\section*{Grain-boundary barriers and the read current of a NAND string}

\textbf{Student:} A polycrystalline NAND channel is said to carry a thermally activated read current. Conduction electrons are already free, so what is there to activate?

\textbf{Lecturer:} The crossing from one grain to the next. Here are the premises for the electrostatics.
\begin{enumerate}
\item The channel is a row of identical grains of length $L_g$ along $x$, separated by plane boundaries of zero thickness. All quantities vary along $x$ only.
\item A fixed positive charge of uniform density $qN$ fills the grains. The film is neutral as a whole, so it holds $N$ electrons per unit volume on average, trapped and free together.
\item Each boundary has $Q_t$ traps per unit area. A trap is neutral when empty and has charge $-q$ when filled. Traps take electrons until either the traps are full or the electrons are used up.
\item The trapped electrons come from layers next to the boundary with sharp edges. Inside these layers the charge of free electrons is set to zero. Outside them the free density is $N$ and the grain is neutral.
\end{enumerate}
Here $q>0$ is the elementary charge and $\varepsilon$ the permittivity of the grains. The barrier $V_B>0$ is the electrostatic potential at the grain centre minus that at the boundary, without applied voltage.

\textbf{Student:} You have given the number of traps, but not the width of the depleted layers.

\textbf{Lecturer:} Counting electrons fixes it. The arrangement is symmetric about each boundary, so both sides are depleted to the same width $W$. If the traps fill completely, the two layers have lost $2NW$ electrons per unit area, and
\begin{equation}
2NW=Q_t ,\qquad W=\frac{Q_t}{2N}. \label{eq:W}
\end{equation}
A grain has a boundary at each end, so this requires $W\le L_g/2$, which is the same as
\begin{equation}
N\ge N^{*},\qquad N^{*}=\frac{Q_t}{L_g}. \label{eq:Nstar}
\end{equation}

\textbf{Student:} And if $N$ is smaller than that?

\textbf{Lecturer:} Then there are $NL_g$ electrons per boundary and unit area, fewer than $Q_t$. All of them are trapped, some traps stay empty, and the whole grain is depleted: $W=L_g/2$.

Now put $x=0$ at the centre of a grain and a boundary at $x=L_g/2$. The depleted layer starts at $x_0=L_g/2-W$. Poisson's equation in that layer is
\begin{equation}
\frac{d^2\phi}{dx^2}=-\frac{qN}{\varepsilon},\qquad x_0<x<\frac{L_g}{2}. \label{eq:poisson}
\end{equation}

\textbf{Student:} You need two boundary conditions, and I see none.

\textbf{Lecturer:} The first is $\phi'(x_0)=0$. For $N>N^{*}$ the region inside $x_0$ is neutral and has uniform electron density in equilibrium, so its potential is constant. For $N\le N^{*}$ we have $x_0=0$, and the slope vanishes there by the mirror symmetry of the grain. The second condition is a choice of zero, $\phi(x_0)=0$. Integrating twice gives
\begin{equation}
\phi'(x)=-\frac{qN}{\varepsilon}(x-x_0),\qquad
\phi(x)=-\frac{qN}{2\varepsilon}(x-x_0)^2 .
\end{equation}
The potential at the centre equals that at $x_0$, so the barrier is
\begin{equation}
V_B=-\phi\!\left(\frac{L_g}{2}\right)=\frac{qNW^2}{2\varepsilon}. \label{eq:VBW}
\end{equation}

\textbf{Student:} The trapped charge has disappeared. You integrated over the donor-like background and never used the negative sheet.

\textbf{Lecturer:} It enters through $W$, and Gauss's law confirms it. The electric field $-\phi'$ has magnitude $qNW/\varepsilon$ on either side of the boundary and points towards the boundary from both sides. The sheet therefore has charge $-2qNW$ per unit area. That is $-qQ_t$ when the traps are full and $-qNL_g$ when the grain is fully depleted, in agreement with the counting.

Inserting the two values of $W$ into \eqref{eq:VBW} gives
\begin{equation}
V_B=\begin{cases}
\dfrac{qNL_g^2}{8\varepsilon}, & N\le N^{*},\\[2ex]
\dfrac{qQ_t^2}{8\varepsilon N}, & N\ge N^{*}.
\end{cases} \label{eq:VB}
\end{equation}

\textbf{Student:} So more charge first raises the barrier and then lowers it? That looks like a contradiction.

\textbf{Lecturer:} The two branches describe different shortages. Below $N^{*}$ electrons are scarce: each added electron goes into a trap and strengthens the sheet, while the width stays at $L_g/2$. Above $N^{*}$ traps are scarce: the sheet is fixed, and a denser background compensates it within a shorter distance. The first branch increases with $N$, the second decreases, and at $N^{*}$ they meet in the maximum
\begin{equation}
V_{B,\max}=\frac{qQ_tL_g}{8\varepsilon}. \label{eq:max}
\end{equation}

\textbf{Student:} Fine, there is a hill. How do you get a mobility from a hill?

\textbf{Lecturer:} With premises for transport.
\begin{enumerate}
\setcounter{enumi}{4}
\item Electrons at the grain centre have density $n_0$ and a Maxwell--Boltzmann velocity distribution with isotropic effective mass $m$ and absolute temperature $T$.
\item They cross the barrier classically and without collisions.
\item The applied voltage drops at the boundaries, equally at each, and the drop $V$ per boundary is small compared with $kT/q$.
\end{enumerate}
An electron approaching from the left passes if its kinetic energy along $x$ exceeds $qV_B$, that is, if its velocity exceeds $v_B=\sqrt{2qV_B/m}$. The flux of such electrons is
\begin{align}
\Gamma&=n_0\sqrt{\frac{m}{2\pi kT}}\int_{v_B}^{\infty}v\,e^{-mv^2/2kT}\,dv \nonumber\\
&=n_0\sqrt{\frac{kT}{2\pi m}}\;e^{-qV_B/kT}, \label{eq:flux}
\end{align}
because $-(kT/m)\,e^{-mv^2/2kT}$ is an antiderivative of the integrand.

\textbf{Student:} The same number comes back from the right. The net current is zero.

\textbf{Lecturer:} Without applied voltage, yes. A voltage $V$ makes the two barriers unequal. Let a fraction $a$ of it lower the barrier seen from the left, to $V_B-aV$, and let the rest raise the barrier seen from the right, to $V_B+(1-a)V$. The magnitude of the current density is then
\begin{equation}
J=qn_0\sqrt{\frac{kT}{2\pi m}}\;e^{-qV_B/kT}
\left[e^{aqV/kT}-e^{-(1-a)qV/kT}\right]. \label{eq:J}
\end{equation}

\textbf{Student:} You don't know $a$. Why should I trust what follows?

\textbf{Lecturer:} Because it drops out. To first order in $V$ the bracket is $aqV/kT+(1-a)qV/kT=qV/kT$, whatever $a$ is. Hence
\begin{equation}
J=\frac{q^2n_0V}{\sqrt{2\pi mkT}}\;e^{-qV_B/kT}. \label{eq:Jlin}
\end{equation}
There is one boundary per length $L_g$, so the mean field along the string is $V/L_g$. Define the effective mobility by $J=qn_0\mu_{\mathrm{eff}}V/L_g$. Comparison with \eqref{eq:Jlin} gives
\begin{equation}
\mu_{\mathrm{eff}}=\frac{qL_g}{\sqrt{2\pi mkT}}\;e^{-qV_B/kT}. \label{eq:mu}
\end{equation}

\textbf{Student:} Why divide by the density at the centre? I would have taken the average over the grain.

\textbf{Lecturer:} You may. With an average free density $\bar n$ your mobility is $n_0/\bar n$ times mine, and the current is the same. What you must not do is combine one density with the other mobility. For $N>N^{*}$ premise 4 gives $n_0=N$. For $N<N^{*}$ the grain is depleted, $n_0$ is no longer $N$, and the current needs a separate calculation of $n_0$. I shall therefore compute currents for $N>N^{*}$.

\textbf{Student:} My NAND channel is undoped. There is no $N$ in it.

\textbf{Lecturer:} The gates supply it. Let the film have thickness $t$ and the gate insulator a capacitance $C$ per unit area. Let $V_0$ be the gate voltage at which the film contains no electrons on average, trapped or free, and write $u=V_G-V_0$. The gate charge $Cu$ per unit area is balanced by electrons in the film, so
\begin{equation}
N=\frac{Cu}{qt}. \label{eq:gate}
\end{equation}

\textbf{Student:} But that positive charge sits on the gate, outside the film. Premise 2 puts it between the electrons.

\textbf{Lecturer:} A fair objection. The number of electrons follows from charge balance, but the place of the positive charge does not. So this is one more premise.
\begin{enumerate}
\setcounter{enumi}{7}
\item The gate charge acts on the film like a uniform background of density $qN$, with $N$ from \eqref{eq:gate}. All gates of the string have the same $u$.
\end{enumerate}
Under this premise the second branch of \eqref{eq:VB} becomes
\begin{equation}
V_B(u)=\frac{q^2tQ_t^2}{8\varepsilon Cu},\qquad u\ge u^{*}=\frac{qtQ_t}{CL_g}. \label{eq:VBu}
\end{equation}
Above $u^{*}$ the barrier is inversely proportional to the overdrive $u$.

Now take a string of length $L$ and channel width $w$ with a voltage $V_D$ across it, and count $V_G$ from the end of lower potential. The channel potential rises by $V_D$ along the string, so the local overdrive falls from $u$ to $u-V_D$. As long as $u-V_D\ge u^{*}$, this raises the exponent $qV_B/kT$ by
\begin{equation}
\delta=\frac{qV_B(u)}{kT}\,\frac{V_D}{u-V_D}. \label{eq:delta}
\end{equation}
Let $V_D$ be so small that $V_D\ll u$ and $\delta\ll1$. Then $N$ and $V_B$ may be taken as uniform along the string, with their values at $u$, and the mean field is $V_D/L$. The current is $I=wt\,qN\mu_{\mathrm{eff}}V_D/L$, or, with \eqref{eq:gate},
\begin{equation}
I=\frac{wCuV_D}{L}\;\frac{qL_g}{\sqrt{2\pi mkT}}\;e^{-qV_B(u)/kT}. \label{eq:I}
\end{equation}

\textbf{Student:} There is a $T^{-1/2}$ in front. Perhaps heating lowers the current after all.

\textbf{Lecturer:} Let the derivative decide. Keep $u$, $V_0$, $Q_t$, $L_g$, $m$ and the permittivities independent of temperature; this is the last premise. Then $V_B$ does not depend on $T$, and
\begin{equation}
\frac{d\ln I}{d\ln T}=\frac{qV_B}{kT}-\frac12 . \label{eq:slope}
\end{equation}
The current rises with temperature as long as $qV_B>kT/2$. If this holds at the hot end of an interval, it holds throughout the interval.

For a cold temperature $T_c$ and a hot one $T_h$, the ratio of the read currents at the same overdrive is
\begin{equation}
\rho=\frac{I(T_h)}{I(T_c)}=\sqrt{\frac{T_c}{T_h}}\;
\exp\!\left[\frac{qV_B}{k}\left(\frac1{T_c}-\frac1{T_h}\right)\right]. \label{eq:ratio}
\end{equation}
The width, the length, the mass and the read voltage have cancelled.

\textbf{Student:} Suppose the read compares the string current with a fixed current. I want the shift in volts on the gate.

\textbf{Lecturer:} Then ask which overdrive $su$ gives, in the cold, the current that $u$ gives in the heat. Write $b=qV_B(u)/kT_c$. Raising the overdrive by the factor $s$ multiplies the prefactor in \eqref{eq:I} by $s$ and divides the barrier by $s$. The condition $I(T_c,su)=\rho\,I(T_c,u)$ is therefore
\begin{equation}
s\,e^{-b/s}=\rho\,e^{-b}. \label{eq:scond}
\end{equation}
Substitute $s=b/y$ and rearrange:
\begin{equation}
y\,e^{y}=\frac{b\,e^{b}}{\rho},\qquad
s=\frac{b}{W_0\!\left(b\,e^{b}/\rho\right)}, \label{eq:s}
\end{equation}
where $W_0$ is the Lambert function, the inverse of $y\mapsto ye^{y}$ for $y>0$. This function of $y$ increases, so the solution is unique. For $\rho>1$ it has $y<b$, hence $s>1$, and the string stays above $u^{*}$. The cross-temperature shift of the gate voltage is
\begin{equation}
\Delta V_G=(s-1)\,u , \label{eq:shift}
\end{equation}
applied to all gates of the string together.

\textbf{Student:} Put in numbers. Read at $-25\,^{\circ}\mathrm{C}$ and at $85\,^{\circ}\mathrm{C}$.

\textbf{Lecturer:} The absolute temperatures are $T_c=$ 248.15 K and $T_h=$ 358.15 K. The string is a model, and all its parameters are assumed:
\begin{itemize}
\item grain length $L_g=$ 50 nm and trap density $Q_t=$ 0.03 nm$^{-2}$;
\item film thickness $t=$ 10 nm, channel width $w=$ 200 nm and string length $L=$ 5 $\mu$m;
\item relative permittivity 12 for the grains and 4 for the gate insulator, which is 12 nm thick and treated as a plane capacitor;
\item effective mass equal to 1 free-electron mass;
\item overdrive $u=$ 0.8 V and read voltage $V_D=$ 1 mV.
\end{itemize}

\textbf{Student:} First show me that you are on the right branch.

\textbf{Lecturer:} Equation \eqref{eq:VBu} gives $u^{*}=$ 0.326 V, which is below $u$, so the traps are full and $N/N^{*}=$ 2.46. The barrier is $V_B=$ 115 mV.

\textbf{Student:} And is the read voltage small enough?

\textbf{Lecturer:} It has to pass two checks. The first concerns one boundary. There are 100 of them, so each takes $V=$ 0.0100 mV, while $kT_c/q=$ 21.4 mV. The second concerns the whole string. The ratio $V_D/u$ is 0.00125, and \eqref{eq:delta} gives $\delta=$ 0.00674 in the cold, where it is larger. Both are small compared with 1, and $u-V_D$ is still above $u^{*}$.

The Maxwell--Boltzmann premise can be checked too. It requires the occupation factor $n_0h^3/[2(2\pi mkT)^{3/2}]$, with two spin states and one band minimum, to be small compared with 1. At $T_c$ and $n_0=N$ it is 0.0781.

Now \eqref{eq:mu} and \eqref{eq:I} give the following.
\begin{center}
\begin{tabular}{lcc}
 & $T_c$ & $T_h$ \\
\hline
$\mu_{\mathrm{eff}}$ in cm$^2$/(V\,s) & 2.63 & 11.4 \\
$I$ in pA & 24.8 & 108
\end{tabular}
\end{center}
The hot string carries $\rho=$ 4.35 times the cold current.

\textbf{Student:} And if I drive the gates harder, the barrier should fall and the ratio with it.

\textbf{Lecturer:} At twice the overdrive the barrier is halved to 57.6 mV, and \eqref{eq:ratio} gives a ratio of 1.90. At the original overdrive, \eqref{eq:s} yields $s=$ 1.29. To draw the hot current from the cold string, the gates must therefore be raised by $\Delta V_G=$ 233 mV.

The hot curve lies above the cold one at every overdrive shown, and the gap narrows as the gates are driven harder. The horizontal line marks the hot current at the original overdrive of 0.8 V, and it meets the cold curve further to the right by $\Delta V_G$. Both curves are the read current \eqref{eq:I} against overdrive, at $T_c=$ 248.15 K and $T_h=$ 358.15 K, with $V_D=$ 1 mV and the other parameters of the model string held fixed.

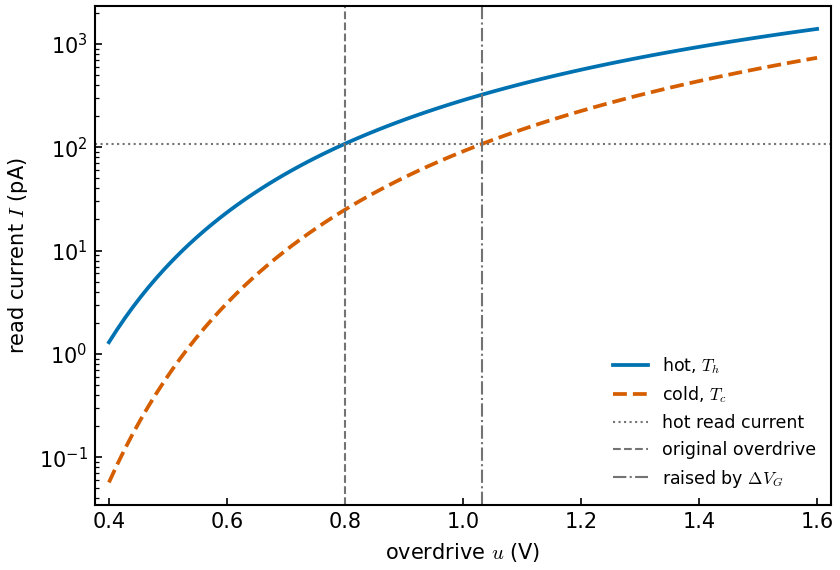

